Adatom-row stacking on Si(111): c(2×8), 2×2 and c(2×4) as an axial Ising model

1. STATEMENT

Premises. The surface is a Si(111) face covered by straight adatom rows, with one adatom and one rest atom for every four 1×1 surface cells. An adatom binds to three surface atoms. A rest atom is a surface atom that no adatom binds. Each row can take two positions along its own direction, which differ by one surface lattice constant a and are written s = +1 and s = −1. Energies are those of relaxed structures at zero temperature, and direct interactions reach at most the second-neighbour row.

Electron count. The adatoms reduce the dangling bonds from four to two per four cells. If the rest-atom level lies below the adatom level, the two remaining electrons fill the first and leave the second empty. This holds for every stacking of the rows.

Energy. Per adatom, the stacking energy of a sequence of M rows, closed periodically, is

e = e₀ + (1/M) Σⱼ (J₁ sⱼsⱼ₊₁ + J₂ sⱼsⱼ₊₂).

A positive J₁ or J₂ favours opposite signs of the two rows it couples. The named structures are

c(2×4): + + + +, e = e₀ + J₁ + J₂
2×2: + − + −, e = e₀ − J₁ + J₂
c(2×8): + + − −, e = e₀ − J₂

Ground state. The c(2×8) stacking has the lowest energy of all sequences if J₂ > |J₁|/2. If J₂ < |J₁|/2, the lowest is 2×2 for J₁ > 0 and c(2×4) for J₁ < 0.

Metastability. Shift one row of n adatoms by a, the row having at least two rows of its own patch on either side. The energy changes by

c(2×8): 4nJ₂
2×2: 4n(J₁ − J₂)
c(2×4): −4n(J₁ + J₂)

In the window J₁/2 < J₂ < J₁ the 2×2 patch is therefore not the ground state, yet every such single-row shift raises its energy.

Inversion. Let u, v, w be the energies per 1×1 cell of c(2×4), 2×2 and c(2×8), and z that of a control stacking + + − with a period of three rows. All four are counted from one common zero. Define the closure

D = 3z − v − 2w,

which vanishes in the model. The least-squares couplings, in energy per adatom, are

J₁ = 2(u − v) − D/7
J₂ = u + v − 2w − 3D/14

If the four data have uncorrelated errors of zero mean and equal standard deviation σ, then

var J₁ = (8 − 2/7)σ²
var J₂ = (6 − 9/14)σ²
cov(J₁, J₂) = −(3/7)σ²

An error common to all four data drops out of both couplings.

2. PROBLEM

Patches of c(2×8), 2×2 and c(2×4) lie side by side on a quenched Si(111) surface. A slab calculation gives the energies of the three structures and of the control stacking. The following values were made up for this exercise and rounded to steps of 0.1 meV. They are in meV per 1×1 cell, above a common reference.

c(2×4): u = 16.9
2×2: v = 11.7
c(2×8): w = 10.6
control + + −: z = 11.1

Each value has an independent error of zero mean and standard deviation σ = 0.2 meV, rounding included. The reference energy adds an unknown error that is the same for all four.

Find J₁ and J₂ with their standard errors. Decide which stacking is the ground state, and whether a 2×2 patch and a c(2×4) patch resist the shift of a single interior row of 10 adatoms.

3. SOLUTION

Closure. The data give D = 0.400 meV. Its standard error is σ√14 = 0.75 meV, which is larger than D. At the level of one standard error the data are thus compatible with interactions that end at the second-neighbour row.

Couplings. The inversion formulas give

J₁ = 10.3 meV per adatom, standard error 0.56 meV
J₂ = 7.31 meV per adatom, standard error 0.46 meV

Both couplings are positive, so neighbouring rows prefer opposite registries and so do second neighbours. The two preferences cannot all be met: if both neighbours of a row are opposite to it, those neighbours are equal to each other.

Ground state. The deciding quantity is A = J₂ − J₁/2 = 2.14 meV, with standard error 0.56 meV. It is positive by more than three standard errors, so c(2×8) is the inferred ground state. Per adatom, the 2×2 structure lies 2J₂ − J₁ = 4.29 meV above it, with standard error 1.1 meV. The c(2×4) structure lies 2J₂ + J₁ = 25.0 meV above it, with standard error 1.0 meV.

Metastability. The second deciding quantity is B = J₁ − J₂ = 3.03 meV, with standard error 0.75 meV. It too is positive by more than three standard errors, so the couplings fall in the window J₁/2 < J₂ < J₁. For a row of 10 adatoms the shift energies are

c(2×8): 293 meV
2×2: 121 meV, standard error 30 meV
c(2×4): −706 meV

The 2×2 patch resists the shift through its row energies alone. The c(2×4) patch does not, since the shift lowers its energy. For such a patch to persist, the motion of the adatoms between the two registries must meet a barrier, which the stacking energy does not contain.

The lines J₂ = J₁ and J₂ = J₁/2 spread apart as J₁ grows, and the inferred couplings, J₁ = 10.3 meV and J₂ = 7.31 meV per adatom, lie between them. The two lines are plotted in the plane of the couplings for positive J₁. Above the lower line c(2×8) is the ground state, and below the upper line a 2×2 patch resists the shift of a single interior row, so both hold in the wedge between them.

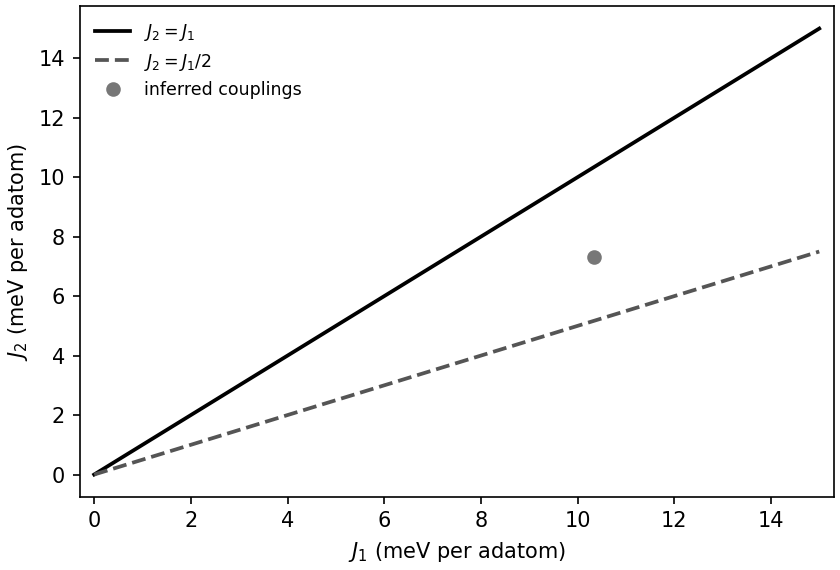

4. PROOFS

Registry and electron count

Take x along the rows and y across them. The surface lattice vectors are a₁ = (a, 0) and a₂ = (−a/2, √3a/2), which enclose 120°. Row j lies at y = √3aj, and its adatoms are at even multiples of a for s = +1 and at odd multiples of a for s = −1.

The atoms of the surface layer near row j form two lines. The first, at y = √3aj − a/(2√3), has atoms at half-odd multiples of a. The second, at y = √3aj + a/√3, has atoms at integer multiples of a. An adatom at x₀ binds to the atoms at x₀ ± a/2 on the first line and to the atom at x₀ on the second. All three are at the lateral distance a/√3.

Since adatoms in a row are two lattice constants apart, they bind every atom of the first line and every other atom of the second. The atoms left over, at x₀ + a on the second line, are the rest atoms. There is one per adatom. No surface atom is claimed by two rows, so this count does not depend on the registries.

Four surface atoms bring four dangling-bond electrons, and the adatom brings four valence electrons. Three adatom bonds take six of these eight. Two electrons remain for two dangling orbitals, one on the adatom and one on the rest atom. With the rest-atom level lower, both electrons go there, and the shell is closed for every sequence of s.

Form of the energy

Interactions that reach the second-neighbour row give an energy that is a sum over j of one function f(sⱼ, sⱼ₊₁, sⱼ₊₂). It is the same function for all j because (0, √3a) = a₁ + 2a₂ is a translation of the substrate. The translation a₁ is also a symmetry of the substrate, and it reverses every s. Hence f may be taken as even under reversal of all three signs.

An even function of three signs is a combination of 1, sⱼsⱼ₊₁, sⱼ₊₁sⱼ₊₂ and sⱼsⱼ₊₂. Summed over j, the two nearest-neighbour terms merge into one with coefficient J₁, and the last has coefficient J₂. This is the energy stated in section 1.

The three structures

The centring vector of c(2×4) is a₁ + 2a₂ = (0, √3a). It leads to the next row without a shift, so all signs are equal.

The 2×2 cell has the vector 2a₂ = (−a, √3a). It leads to the next row with a shift by a, so the signs alternate.

The centring vector of c(2×8) is a₁ + 4a₂ = (−a, 2√3a). It leads to the second-next row with a shift by a, so sⱼ₊₂ = −sⱼ and the sequence is + + − −.

The mean of sⱼsⱼ₊₁ is 1, −1 and 0 in these three cases. The mean of sⱼsⱼ₊₂ is 1, 1 and −1. Inserting these means gives the three energies.

Ground state

Assign to each group of three successive rows the energy

t = (J₁/2)(sⱼsⱼ₊₁ + sⱼ₊₁sⱼ₊₂) + J₂sⱼsⱼ₊₂.

In the sum over j each nearest-neighbour pair occurs twice with half weight, so the sum of t is the full stacking energy. Up to reversal of all signs, a group has one of three forms:

equal, + + +: t = J₁ + J₂
alternating, + − +: t = −J₁ + J₂
mixed, + + − or + − −: t = −J₂

These are the stacking energies of c(2×4), 2×2 and c(2×8). The energy per adatom of any sequence is therefore a weighted mean of the energies of the three structures, the weights being the fractions of the three kinds of group. A weighted mean cannot lie below its smallest member, so one of the three structures has the lowest energy.

The mixed value is the smallest if −J₂ < J₂ − |J₁|, which is J₂ > |J₁|/2. Every group must then be mixed, which means sⱼ₊₂ = −sⱼ throughout. This fixes the sequence + + − − up to a translation. If J₂ < |J₁|/2, the smaller of J₂ + J₁ and J₂ − J₁ wins, and the sign of J₁ decides which it is.

Shift of a single row

Reversing sⱼ changes the sign of the four products that contain it. Per adatom of that row the energy changes by

ΔE = −2sⱼ[J₁(sⱼ₋₁ + sⱼ₊₁) + J₂(sⱼ₋₂ + sⱼ₊₂)].

In c(2×4) all four neighbours equal sⱼ, and ΔE = −4J₁ − 4J₂. In 2×2 the nearest rows are opposite and the second-nearest equal, and ΔE = 4J₁ − 4J₂. In c(2×8) the nearest rows cancel and the second-nearest are both opposite, and ΔE = 4J₂. Multiplication by n gives the shift energies of section 1.

Inversion

One adatom belongs to four cells, so the energies per adatom are 4u, 4v, 4w and 4z. From the structure energies,

4u − 4v = 2J₁ and 4u + 4v − 8w = 4J₂.

Three data thus give J₁ = 2(u − v) and J₂ = u + v − 2w.

The control stacking adds a condition. One period of + + − contains two mixed groups and one alternating group, so by the group energies in the proof of the ground state z = (2w + v)/3. This is D = 0.

Data with errors need not satisfy the condition exactly. Write the data as a vector g = (u, v, w, z) and the condition as c·g = 0 with c = (0, −1, −2, 3) and c·c = 14. The vector g* that satisfies the condition and has the smallest sum of squared deviations from g is the orthogonal projection

g* = g − cD/14.

Replacing g by g* in a linear form r·g changes it by −(r·c)D/14. For J₁ the weights are r = (2, −2, 0, 0) with r·c = 2, and the change is −D/7. For J₂ they are r = (1, 1, −2, 0) with r·c = 3, and the change is −3D/14. These are the inversion formulas.

How errors carry through

After projection, a quantity with weights r has the weights r* = r − (r·c)c/14. For uncorrelated errors of equal variance its variance is

σ² r*·r* = σ²[r·r − (r·c)²/14].

The first term is the variance from three data, and the second is what the control stacking removes. For two quantities with weights r and q the covariance is σ²[r·q − (r·c)(q·c)/14]. Inserting the weights of J₁ and J₂ gives the variances and the covariance of section 1.

The same rule serves the two deciding quantities. For A = J₂ − J₁/2 the weights are r = (0, 2, −2, 0) with r·c = 2, so var A = (8 − 2/7)σ². For B = J₁ − J₂ they are r = (1, −3, 2, 0) with r·c = −1, so var B = (14 − 1/14)σ². For 2J₂ + J₁ they are r = (4, 0, −4, 0) with r·c = 8, so the variance is (32 − 32/7)σ².

The components of c and of each r used here add up to zero, and so do those of r*. An equal error in all four data therefore changes neither the couplings nor A, B and D.

The part of the error due to rounding can also be bounded without statistics. Written out in the data,

A = (15v − 12w − 3z)/7
B = (14u − 43v + 26w + 3z)/14

Rounding shifts each datum by at most half a step. The largest shift of A is half a step times the sum of the magnitudes of its weights, which is 0.21 meV. The largest shift of B is 0.31 meV. Both are smaller than the inferred A and B, so rounding alone cannot reverse either decision.

What the closure tests

Let the interactions reach one row further. Besides J₁ and J₂, the even functions of four successive signs then allow the terms J₃sⱼsⱼ₊₃ and K sⱼsⱼ₊₁sⱼ₊₂sⱼ₊₃. The mean of sⱼsⱼ₊₃ is 1, −1, 0 and 1 for c(2×4), 2×2, c(2×8) and the control stacking. The mean of the four-row product is 1, 1, 1 and −1/3. Inserted in the closure, they give

D = J₃ − K.

The same means show that u − v then yields 2(u − v) = J₁ + J₃, while u + v − 2w still yields J₂. A closure near zero thus limits the difference J₃ − K. If J₃ and K were equal, D would vanish and the inferred J₁ would in truth be J₁ + J₃. The couplings of section 3 accordingly rest on the premise that J₃ and K are both zero, of which the closure tests one combination.